Energy diffusion of a Morse model of I₂ in a dilute gas

Problem

Model I₂ as a classical, nonrotating oscillator of reduced mass μ = m/2, with atomic mass m = 127 amu. With bond extension x and momentum p, its energy is

H = p²/(2μ) + V(x),  V(x) = D[1 − exp(−ax)]².

Take the assumed parameters D = 1.5 eV and a = 20 nm⁻¹. Represent the gas, at T = 1000 K, by a friction force −γp, with an assumed γ = 10⁸ s⁻¹, and a Gaussian random force ξ of zero mean with ⟨ξ(t)ξ(t′)⟩ = 2μγkT δ(t − t′), where k is Boltzmann's constant. All numerical results belong to this model.

(a) Derive the equation for the probability density P(E,t) of the energy at weak friction.
(b) At E₁ = 1.2 eV, find the friction loss and the net mean energy change per period.
(c) Find P(E₁)/P(0) in the stationary state with zero flux.
(d) Find the mean time to climb from E = 0 to E₁.

Solution

Step 1. Average over the orbit

The phase-space density ρ(x,p,t) obeys the Fokker–Planck equation

∂ρ/∂t = −(p/μ) ∂ρ/∂x + V′(x) ∂ρ/∂p + γ ∂/∂p (pρ + μkT ∂ρ/∂p).

Predict: which terms carry probability across a closed orbit H = E?

The first two move it along the orbit, so the probability N(E,t) inside the orbit changes through the last term alone. Integrate that term over p between ±q, where q = √(2μ(E − V)), and over x between the turning points:

∂N/∂t = γ ∫ dx [pρ + μkT ∂ρ/∂p] taken from p = −q to p = q.

Let τ(E) be the period and ω(E) = 2π/τ. Our weak-friction premises are γ ≪ ω(E) and an energy change per period small compared with kT and D − E. The system then circles many times at nearly fixed energy, and we take ρ = f(H,t), constant along each orbit. Since ∂ρ/∂p = (p/μ) ∂f/∂E, the bracket gives 2q(f + kT ∂f/∂E). With the action I(E) = ∮ p dx = 2∫ q dx, the flux toward higher energy is

J = −∂N/∂t = −γI (f + kT ∂f/∂E).  (1)

Predict: is P simply f?

It also contains the phase-space area of the energy shell. The orbit encloses the area I, and dI/dE = ∮ (μ/p) dx = τ. Hence P = τf, that is, f = ωP/(2π). Differentiating (1) with respect to E and using P = ∂N/∂E gives the Kramers energy-diffusion equation, the answer to (a):

∂P/∂t = ∂/∂E { γI(E) [1 + kT ∂/∂E] (ω(E)P/(2π)) }.  (2)

Step 2. Separate drift and diffusion

Predict: friction removes ∮ γp dx = γI per period. Is that the net mean loss?

Using dI/dE = τ, rewrite (1) as

J = AP − ∂(BP)/∂E,  A = γ(kT − I/τ),  B = γkT I/τ.

Here A is the drift and B the diffusion coefficient. Over one period the mean and variance of the energy change are therefore

ΔE = Aτ = −γI + γkTτ,  σ² = 2Bτ = 2γkTI.  (3)

The random force returns γkTτ on average.

Step 3. Solve the Morse orbit

Predict: does the period grow or shrink as E approaches D?

For 0 < E < D, substitute y = exp(ax). Then E − V = (D − E)(y₊ − y)(y − y₋)/y², with turning points y± = 1/(1 ∓ √(E/D)), and dx = dy/(ay). Thus

τ = (2/a) √(μ/[2(D − E)]) ∫ dy/√((y₊ − y)(y − y₋)).

The integral between the turning points equals π, so the period grows:

ω(E) = ω₀√(1 − E/D),  ω₀ = a√(2D/μ).

Integrating dI/dE = 2π/ω from I(0) = 0 gives

I(E) = (4πD/ω₀)[1 − √(1 − E/D)].

Step 4. Insert the numbers

ω₀ = (2.00 × 10¹⁰ m⁻¹) × √(2 × 2.40 × 10⁻¹⁹ J / 1.05 × 10⁻²⁵ kg) = 4.27 × 10¹³ s⁻¹.

At E₁ the factor √(1 − E₁/D) is 0.447, so

ω = 1.91 × 10¹³ s⁻¹,  τ = 0.329 ps,  I = 2.44 × 10⁻¹³ eV s.

With kT = 86.2 meV, equation (3) answers (b):

friction loss γI = (10⁸ s⁻¹)(2.44 × 10⁻¹³ eV s) = 0.0244 meV,
noise gain γkTτ = 0.00284 meV,
net change ΔE = −0.0216 meV.

Now check the premises. We have γ/ω = 5.24 × 10⁻⁶, and σ = 2.05 meV is below kT/30 and (D − E₁)/100. Because ω falls and I rises with E, the premises also hold below E₁.

The random force outweighs friction near the bottom of the well, but the net change ΔE turns negative at 0.087 eV, close to kT, so the rest of the climb to E₁ runs against the drift. The curves show the two terms of ΔE in (3) and their sum against E, at T = 1000 K and γ = 10⁸ s⁻¹. The gain γkTτ grows as the period lengthens, yet at E₁ the friction loss γI is 8.6 times as large.

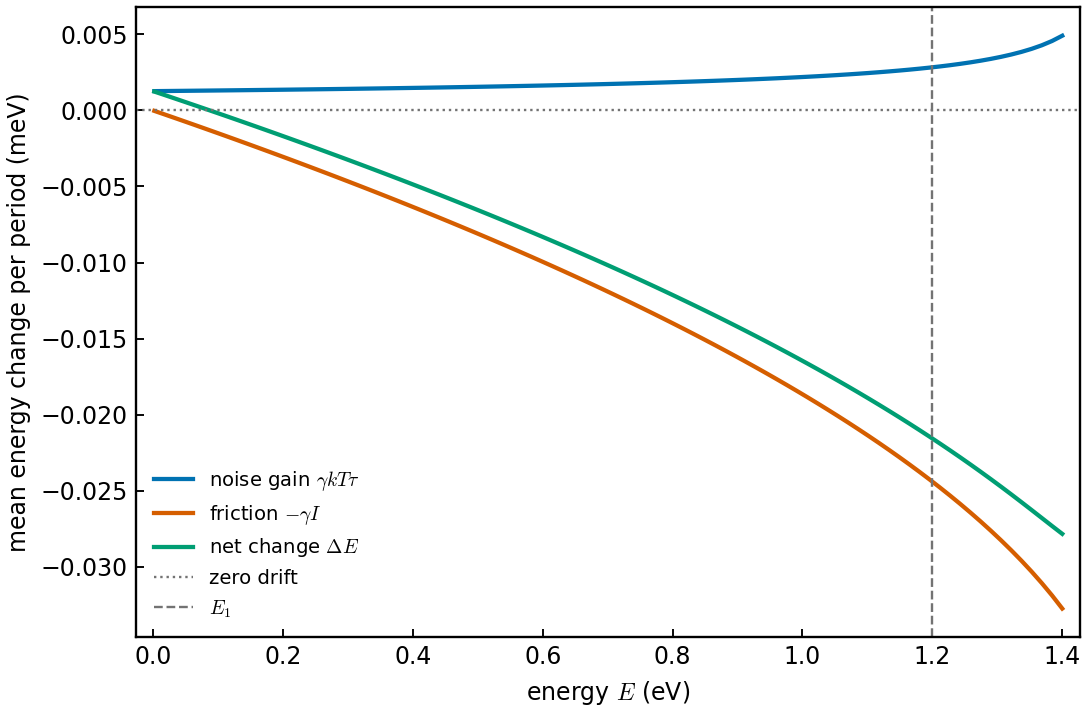

Step 5. Find the stationary density

Predict: is P(E₁)/P(0) just the Boltzmann factor?

Setting J = 0 in (1) gives f ∝ exp(−E/kT), so

P(E) ∝ exp(−E/kT)/ω(E).

Slow orbits receive extra weight. The answer to (c) is

P(E₁)/P(0) = (ω₀/ω(E₁)) exp(−E₁/kT) = 2.24 × 8.96 × 10⁻⁷ = 2.00 × 10⁻⁶.

Step 6. Find the climbing time

Predict: does doubling γ lengthen or shorten the climb?

Inject systems at E = 0 at a steady rate J and absorb them at E₁, so that f(E₁) = 0. Multiplying (1) by exp(E/kT)/I and integrating gives

f(E) = [J/(γkT)] exp(−E/kT) ∫ from E to E₁ du exp(u/kT)/I(u).

The steady population ∫ τf dE equals J times the mean climbing time t₁. Exchanging the order of integration,

t₁ = G/γ,
G = (1/kT) ∫ from 0 to E₁ du [exp(u/kT)/I(u)] ∫ from 0 to u dE τ(E) exp(−E/kT).

G is dimensionless, since I has the unit of energy × time. Numerical integration with the Morse τ and I answers (d):

t₁ = 6.77 × 10⁴ / (10⁸ s⁻¹) = 0.677 ms.

G does not contain γ, so within the weak-friction premises doubling γ halves the climbing time.